\section{Gain limit of a varactor up-converter}

\subsection*{Problem}

An MOS capacitor pumped at the frequency $f_p$ converts a signal at $f_s=200\,\mathrm{MHz}$ to an output at the sum frequency $f_o=f_s+f_p=2.4\,\mathrm{GHz}$.

The capacitor is a model device with the following assumed parameters: gate area $A=1000\,\mu\mathrm{m}^2$, oxide thickness $t_{ox}=3\,\mathrm{nm}$, relative permittivities $\kappa_{ox}=4$ for the oxide and $\kappa_s=12$ for the semiconductor, and a uniform acceptor density $N=10^{17}\,\mathrm{cm}^{-3}$. It obeys the depletion approximation, has no inversion charge and no interface traps, and its charge follows the voltage without delay. This description is taken to hold for surface potentials $0<\psi<\psi_{\max}$, with an assumed $\psi_{\max}=0.8\,\mathrm{V}$. A bias supply, connected through an ideal choke, holds the mean gate charge at the value $Q_b$ for which the static surface potential is $\psi_b=0.25\,\mathrm{V}$.

Three branches are connected across the varactor, one for each of $f_s$, $f_p$ and $f_o$. Each contains a lossless filter that passes current at the branch frequency and is an open circuit at all others. Each also contains a series reactance that cancels the reactance of the small-signal capacitance at $Q_b$. The signal branch holds a source of resistance $R_g=50\,\Omega$ and available power $P_{\mathrm{av}}=1\,\mu\mathrm{W}$, and the output branch holds a load resistance $R_L$. The pump source is adjusted to keep the charge amplitude at $f_p$ equal to $\xi Q_b$, with $\xi=0.4$.

\begin{enumerate}
\item[(a)] For any lossless capacitor with a smooth, single-valued voltage--charge law $v(q)$, and for incommensurate $f_s$ and $f_p$, find the ratio of output power to absorbed signal power when power flows at $f_s$, $f_p$ and $f_o$ and at no other frequency.
\item[(b)] The frequencies given here are commensurate. Find a condition on $v(q)$ under which the result of (a) holds for this circuit, and show that the MOS varactor meets it.
\item[(c)] Find the load that maximizes the output power, and the current and power in each branch with that load.
\item[(d)] Give the varactor an assumed constant series resistance $r=2\,\Omega$. Find the largest transducer gain when both $R_g$ and $R_L$ may be chosen freely.
\end{enumerate}

\subsection*{Solution}

Phasors are peak amplitudes with time dependence $e^{i\omega t}$, where $\omega=2\pi f$. The gate charge is $q$, and the current $\dot q$ is counted into the gate. A power is positive when the capacitance absorbs it. With $P_s$, $P_p$ and $P_o$ the powers absorbed at the three frequencies, the power that the capacitance delivers at $f_o$ is $P_{\mathrm{out}}=-P_o$. The transducer gain $G_T$ is the power in $R_L$ divided by $P_{\mathrm{av}}$.

\subsubsection*{(a) The Manley--Rowe relations}

Consider a steady state in which the charge is a smooth function of the two phases $\theta_s=\omega_st$ and $\theta_p=\omega_pt$, with period $2\pi$ in each. The voltage $v(q)$ then has the same periodicity, and both can be expanded in double Fourier series:
\begin{equation}
\begin{aligned}
q&=Q_b+{\sum}'\,\mathrm{Re}\left[Q_{mn}e^{i(m\theta_s+n\theta_p)}\right],\\
v&=\bar v+{\sum}'\,\mathrm{Re}\left[V_{mn}e^{i(m\theta_s+n\theta_p)}\right].
\end{aligned}
\label{eq:series}
\end{equation}
Here $\bar v$ is the mean voltage, and the primed sum takes one member of each pair $\pm(m,n)$ and omits $(0,0)$. The component $(m,n)$ has the angular frequency $\omega_{mn}=m\omega_s+n\omega_p$. If $f_p/f_s$ is irrational, no $\omega_{mn}$ in the sum vanishes, and different terms have different frequencies. A time average then equals the average $\langle\cdots\rangle$ over $\theta_s$ and $\theta_p$ taken as independent variables, because both remove every term except $m=n=0$.

The current phasor of a component is $I_{mn}=i\omega_{mn}Q_{mn}$, so the power absorbed at its frequency is
\begin{equation}
P_{mn}=\frac{1}{2}\operatorname{Re}\left(V_{mn}I_{mn}^*\right)
=\frac{\omega_{mn}}{2}\operatorname{Im}\left(V_{mn}Q_{mn}^*\right).
\label{eq:power}
\end{equation}

Since $v(q)$ is single-valued, the stored energy $U(q)=\int^q v(q')\,dq'$ is a function of the charge alone and is periodic in each phase. Its derivative with respect to either phase therefore averages to zero. For $\theta_s$, differentiation multiplies $Q_{mn}$ by $im$, and the orthogonality of the terms in Eq.~\eqref{eq:series} gives
\begin{equation}
0=\left\langle\frac{\partial U}{\partial\theta_s}\right\rangle
=\left\langle v\,\frac{\partial q}{\partial\theta_s}\right\rangle
={\sum}'\,\frac{m}{2}\operatorname{Im}\left(V_{mn}Q_{mn}^*\right).
\label{eq:zero}
\end{equation}
The derivative with respect to $\theta_p$ gives the same sum with the factor $n$ in place of $m$. Inserting Eq.~\eqref{eq:power} yields the Manley--Rowe relations
\begin{equation}
{\sum}'\,\frac{mP_{mn}}{\omega_{mn}}=0,
\qquad
{\sum}'\,\frac{nP_{mn}}{\omega_{mn}}=0.
\label{eq:mr}
\end{equation}

Now let $P_{mn}$ vanish except for the signal $(1,0)$, the pump $(0,1)$ and the output $(1,1)$. Each sum is left with two terms:
\begin{equation}
\frac{P_s}{f_s}+\frac{P_o}{f_o}=0,
\qquad
\frac{P_p}{f_p}+\frac{P_o}{f_o}=0.
\label{eq:three}
\end{equation}
For $P_s\neq0$ it follows that
\begin{equation}
\boxed{\frac{P_{\mathrm{out}}}{P_s}=\frac{f_o}{f_s}},
\qquad
\frac{P_p}{P_s}=\frac{f_p}{f_s}.
\label{eq:gain}
\end{equation}
The form of $v(q)$ has dropped out. The premises were a smooth, single-valued law, a steady state of the form \eqref{eq:series}, incommensurate frequencies, and no power flow at any other mixing product.

Because $f_o=f_s+f_p$, Eq.~\eqref{eq:gain} implies $P_{\mathrm{out}}=P_s+P_p$: the pump supplies the power gained. The source cannot deliver more than $P_{\mathrm{av}}$, so with lossless filters
\begin{equation}
G_T\le\frac{f_o}{f_s}.
\label{eq:limit}
\end{equation}

\subsubsection*{(b) Commensurate frequencies and the MOS law}

The pump frequency is $f_p=f_o-f_s=2.2\,\mathrm{GHz}$, which equals $11\,f_s$. Different pairs $(m,n)$ can then share a frequency, and the equality of the time and phase averages has to be checked. The filters restrict the alternating charge $x=q-Q_b$ to
\begin{equation}
x=\mathrm{Re}\left[Q_se^{i\theta_s}+Q_pe^{i\theta_p}+Q_oe^{i(\theta_s+\theta_p)}\right].
\label{eq:x}
\end{equation}
The power absorbed from a branch is the time average of $v$ times the branch current. Let $v$ be a polynomial of degree $d$ in $x$. This product is then a sum of terms with phases $n_s\theta_s+n_p\theta_p+n_o(\theta_s+\theta_p)$, where the integers satisfy $|n_s|+|n_p|+|n_o|\le d+1$. Such a term has $m=n_s+n_o$ and $n=n_p+n_o$.

The time average keeps the terms with $m+11\,n=0$, whereas the phase average keeps those with $m=n=0$. A term kept by the first and removed by the second has $m=-11\,n$ with $n\neq0$, which requires
\begin{equation}
d+1\ge|n_s-n_p|=|m-n|=12\,|n|\ge 12.
\end{equation}
For $d\le 10$ the two averages therefore agree. Equation~\eqref{eq:zero} is a statement about phase averages and holds for any frequency ratio, so Eqs.~\eqref{eq:three}--\eqref{eq:limit} hold for this circuit whenever $d\le 10$, whatever the phases of the three charges.

At $d=11$ they can fail. A term $\gamma x^{d}$ in the voltage then produces the phasor $2^{1-d}d\,\gamma\,Q_p(Q_s^*)^{d-1}$ at $f_p-(d-1)f_s=f_s$. With $Q_o=0$ this gives $P_s=2^{-d}d\,\gamma\,\omega_s\,\mathrm{Im}[Q_p(Q_s^*)^{d}]$, whereas Eq.~\eqref{eq:three} would require $P_s=0$.

To find $d$ for the MOS varactor, let the depletion layer have the width $W$. The gate charge is $q=eNAW$, with $e$ the elementary charge. The field in the semiconductor falls linearly from $q/(\kappa_s\varepsilon_0A)$ at the surface to zero at the depth $W$, so the surface potential is $\psi=qW/(2\kappa_s\varepsilon_0A)=\beta q^2$. Adding the oxide voltage and the constant flat-band voltage $V_{FB}$ gives
\begin{equation}
v=V_{FB}+\frac{q}{C_{ox}}+\beta q^2,
\label{eq:mos}
\end{equation}
with
\begin{equation}
\begin{aligned}
C_{ox}&=\frac{\kappa_{ox}\varepsilon_0A}{t_{ox}}=11.8\,\mathrm{pF},\\
\beta&=\frac{1}{2\kappa_s\varepsilon_0eNA^2}=0.294\,\mathrm{V/pC^2}.
\end{aligned}
\end{equation}
The law is of second degree as long as $q>0$ and $\psi<\psi_{\max}$. The limit \eqref{eq:limit} therefore applies, with the value
\begin{equation}
\frac{f_o}{f_s}=\frac{2.4\,\mathrm{GHz}}{200\,\mathrm{MHz}}=12,
\qquad
10\log_{10}\frac{f_o}{f_s}=10.8\,\mathrm{dB}.
\end{equation}

\subsubsection*{(c) The matched converter}

The bias charge is $Q_b=\sqrt{\psi_b/\beta}=0.923\,\mathrm{pC}$. Expanding Eq.~\eqref{eq:mos} about it gives
\begin{equation}
v=v(Q_b)+S_bx+\beta x^2,
\qquad
S_b=\frac1{C_{ox}}+2\beta Q_b=0.627\,\mathrm{pF}^{-1},
\end{equation}
where the elastance $S_b$ is the reciprocal of the small-signal capacitance. Inserting Eq.~\eqref{eq:x} and collecting the terms at the three branch frequencies, we obtain
\begin{equation}
\begin{aligned}
V_s&=S_bQ_s+\beta Q_oQ_p^*,\\
V_p&=S_bQ_p+\beta Q_oQ_s^*,\\
V_o&=S_bQ_o+\beta Q_sQ_p.
\end{aligned}
\label{eq:phasors}
\end{equation}
The square $x^2$ also contains a constant and components at $2f_s$, $2f_p$, $2f_o$, $f_p-f_s$, $f_o+f_s$ and $f_o+f_p$. None of these coincides with a branch frequency, so they drive no current and carry no power.

Choose the origin of time so that $Q_p=\xi Q_b$ is real and positive, and define
\begin{equation}
S_1=\beta Q_p=0.108\,\mathrm{pF}^{-1}.
\end{equation}
In branch $k$ the current is $I_k=i\omega_kQ_k$, and the series impedance $iS_b/\omega_k$ cancels the term $S_bQ_k$ of Eq.~\eqref{eq:phasors}. We include the series resistance $r$ for use in (d). With $E_g$ the source voltage, Kirchhoff's voltage law for the signal and output loops reads
\begin{equation}
\begin{aligned}
E_g&=(R_g+r)I_s-\frac{iS_1}{\omega_o}I_o,\\
0&=(R_L+r)I_o-\frac{iS_1}{\omega_s}I_s.
\end{aligned}
\label{eq:loops}
\end{equation}
These equations are linear because $Q_p$ is held fixed. The second gives $I_o$, and the first then gives the resistance $R_{\mathrm{in}}=E_g/I_s-R_g$ that the source sees:
\begin{equation}
I_o=\frac{iS_1I_s}{\omega_s(R_L+r)},
\qquad
R_{\mathrm{in}}=r+\frac{K^2}{R_L+r}.
\label{eq:rin}
\end{equation}
The coupling resistance $K$ introduced here is
\begin{equation}
K=\frac{S_1}{\sqrt{\omega_s\omega_o}}
=\frac{0.108\,\mathrm{pF}^{-1}}{\sqrt{(1.26\,\mathrm{ns}^{-1})(15.1\,\mathrm{ns}^{-1})}}
=24.9\,\Omega.
\end{equation}
The load receives $\tfrac12R_L|I_o|^2$, and the available power is $P_{\mathrm{av}}=|E_g|^2/(8R_g)$. With $I_s=E_g/(R_g+R_{\mathrm{in}})$ their ratio is
\begin{equation}
G_T=\frac{f_o}{f_s}\,\frac{4R_gR_LK^2}{\left[(R_g+r)(R_L+r)+K^2\right]^2}.
\label{eq:gt}
\end{equation}

For the lossless varactor set $r=0$ and $u=R_gR_L/K^2$. Then
\begin{equation}
G_T=\frac{f_o}{f_s}\,\frac{4u}{(1+u)^2}
=\frac{f_o}{f_s}\left[1-\left(\frac{1-u}{1+u}\right)^2\right].
\end{equation}
The gain reaches the limit \eqref{eq:limit} at $u=1$, where $R_{\mathrm{in}}=R_g$. The required load is
\begin{equation}
R_L=\frac{K^2}{R_g}=\frac{(24.9\,\Omega)^2}{50\,\Omega}=12.4\,\Omega.
\end{equation}
The doping, the area and the pump amplitude thus determine the matching load through $K$, but leave the maximum gain unchanged. A load equal to $R_g$ would give $G_T=7.64$, because the mismatched input would absorb less than $P_{\mathrm{av}}$.

With the matching load, $|E_g|=\sqrt{8R_gP_{\mathrm{av}}}=20\,\mathrm{mV}$ and
\begin{equation}
|I_s|=\frac{|E_g|}{2R_g}=0.200\,\mathrm{mA},
\qquad
|I_o|=\frac{S_1|I_s|}{\omega_sR_L}=1.39\,\mathrm{mA}.
\end{equation}
The pump power follows from the second line of Eq.~\eqref{eq:phasors}. For $r=0$, Eq.~\eqref{eq:rin} is equivalent to $Q_o=iS_1Q_s/(\omega_oR_L)$, so the varactor presents to the pump the impedance
\begin{equation}
\frac{V_p}{I_p}=\frac{S_b}{i\omega_p}+R_p,
\qquad
R_p=\frac{\beta^2|Q_s|^2}{\omega_p\omega_oR_L}=0.845\,\Omega.
\end{equation}
The three absorbed powers are $P_s=\tfrac12R_{\mathrm{in}}|I_s|^2$, $P_p=\tfrac12R_p|I_p|^2$ and $P_o=-\tfrac12R_L|I_o|^2$. For the model device the values are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Branch & $f_k$ (GHz) & $|Q_k|$ (pC) & $|I_k|$ (mA) & $P_k$ ($\mu$W)\\
\hline
Signal & $0.2$ & $0.159$ & $0.200$ & $1$\\
Pump & $2.2$ & $0.369$ & $5.10$ & $11$\\
Output & $2.4$ & $0.0923$ & $1.39$ & $-12$\\
\hline
\end{tabular}
\end{center}

The powers sum to zero and stand in the ratio $f_s:f_p:(-f_o)$, as Eq.~\eqref{eq:three} requires.

It remains to check that the varactor stays in depletion. The excursion $|x|$ cannot exceed $X=|Q_s|+|Q_p|+|Q_o|=0.620\,\mathrm{pC}$. This is less than $Q_b$, so $q$ remains positive. The surface potential is at most $\beta(Q_b+X)^2=0.699\,\mathrm{V}$, which is below $\psi_{\max}$.

\subsubsection*{(d) Series resistance}

For $r>0$ let $\rho=\sqrt{R_gR_L}$, and write the bracket in Eq.~\eqref{eq:gt} as $D=\rho^2+r(R_g+R_L)+r^2+K^2$, so that $G_T=4(f_o/f_s)(K\rho/D)^2$. Applying the inequality of the arithmetic and geometric means twice gives
\begin{equation}
\frac D\rho\ge\rho+\frac{r^2+K^2}{\rho}+2r\ge2\left(\sqrt{r^2+K^2}+r\right).
\end{equation}
The first step is an equality for $R_g=R_L$, and the second for $\rho^2=r^2+K^2$. The best terminations are therefore
\begin{equation}
R_g=R_L=R_{\mathrm{opt}}=\sqrt{r^2+K^2}=25.0\,\Omega,
\end{equation}
and, since $K^2=(R_{\mathrm{opt}}-r)(R_{\mathrm{opt}}+r)$, the largest gain is
\begin{equation}
G_{T,\max}=\frac{f_o}{f_s}\,\frac{K^2}{(R_{\mathrm{opt}}+r)^2}
=\frac{f_o}{f_s}\,\frac{R_{\mathrm{opt}}-r}{R_{\mathrm{opt}}+r}
=10.2.
\label{eq:gmax}
\end{equation}
With these terminations and the same $P_{\mathrm{av}}$, the bound on the charge excursion is $X=0.654\,\mathrm{pC}$ and that on the surface potential is $0.730\,\mathrm{V}$, so the varactor again stays within the range of the model.

The choice of terminations in (c) and (d) can be seen by plotting Eq.~\eqref{eq:gt} against $R_L$ at fixed $K=24.9\,\Omega$. For $r=0$ and the given $R_g=50\,\Omega$, the gain touches the limit $f_o/f_s=12$ at $R_L=K^2/R_g=12.4\,\Omega$. With $r=2\,\Omega$ the peak falls below this limit, and changing the source resistance to $R_{\mathrm{opt}}$ recovers only a small part of the loss, giving $G_{T,\max}=10.2$ at $R_L=R_{\mathrm{opt}}=25.0\,\Omega$.

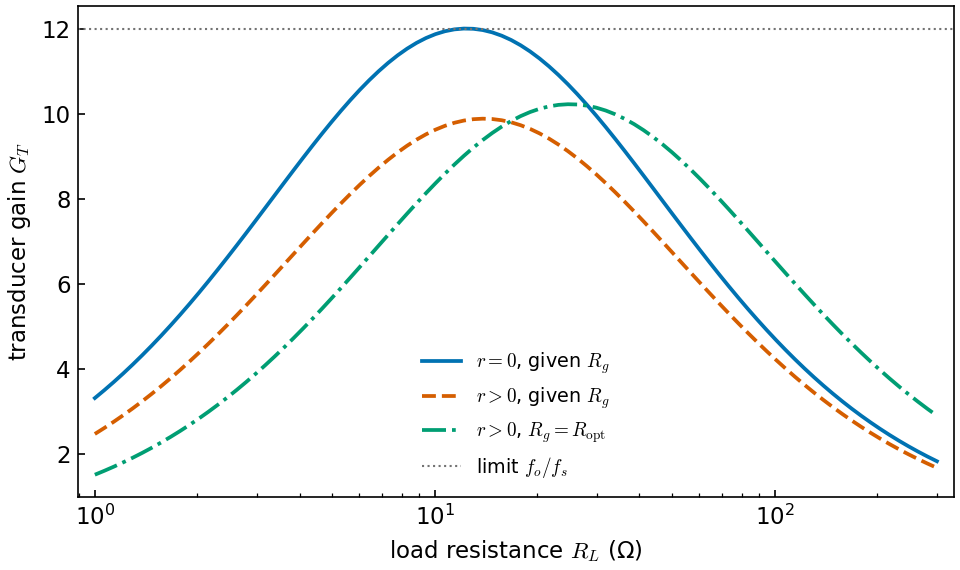

Equation~\eqref{eq:gmax} is a product of three factors. By Eq.~\eqref{eq:rin}, $R_{\mathrm{in}}=R_{\mathrm{opt}}$, so the source delivers $P_{\mathrm{av}}$, of which the fraction $(R_{\mathrm{opt}}-r)/R_{\mathrm{opt}}$ reaches the capacitance. The capacitance multiplies this power by $f_o/f_s$. Of the converted power, the fraction $R_{\mathrm{opt}}/(R_{\mathrm{opt}}+r)$ reaches the load. Both fractions are below one for $r>0$ and tend to one as $r/K\to0$. The model converter with series resistance thus has a maximum gain of $10.1\,\mathrm{dB}$, which is $0.70\,\mathrm{dB}$ below the Manley--Rowe limit of $10.8\,\mathrm{dB}$.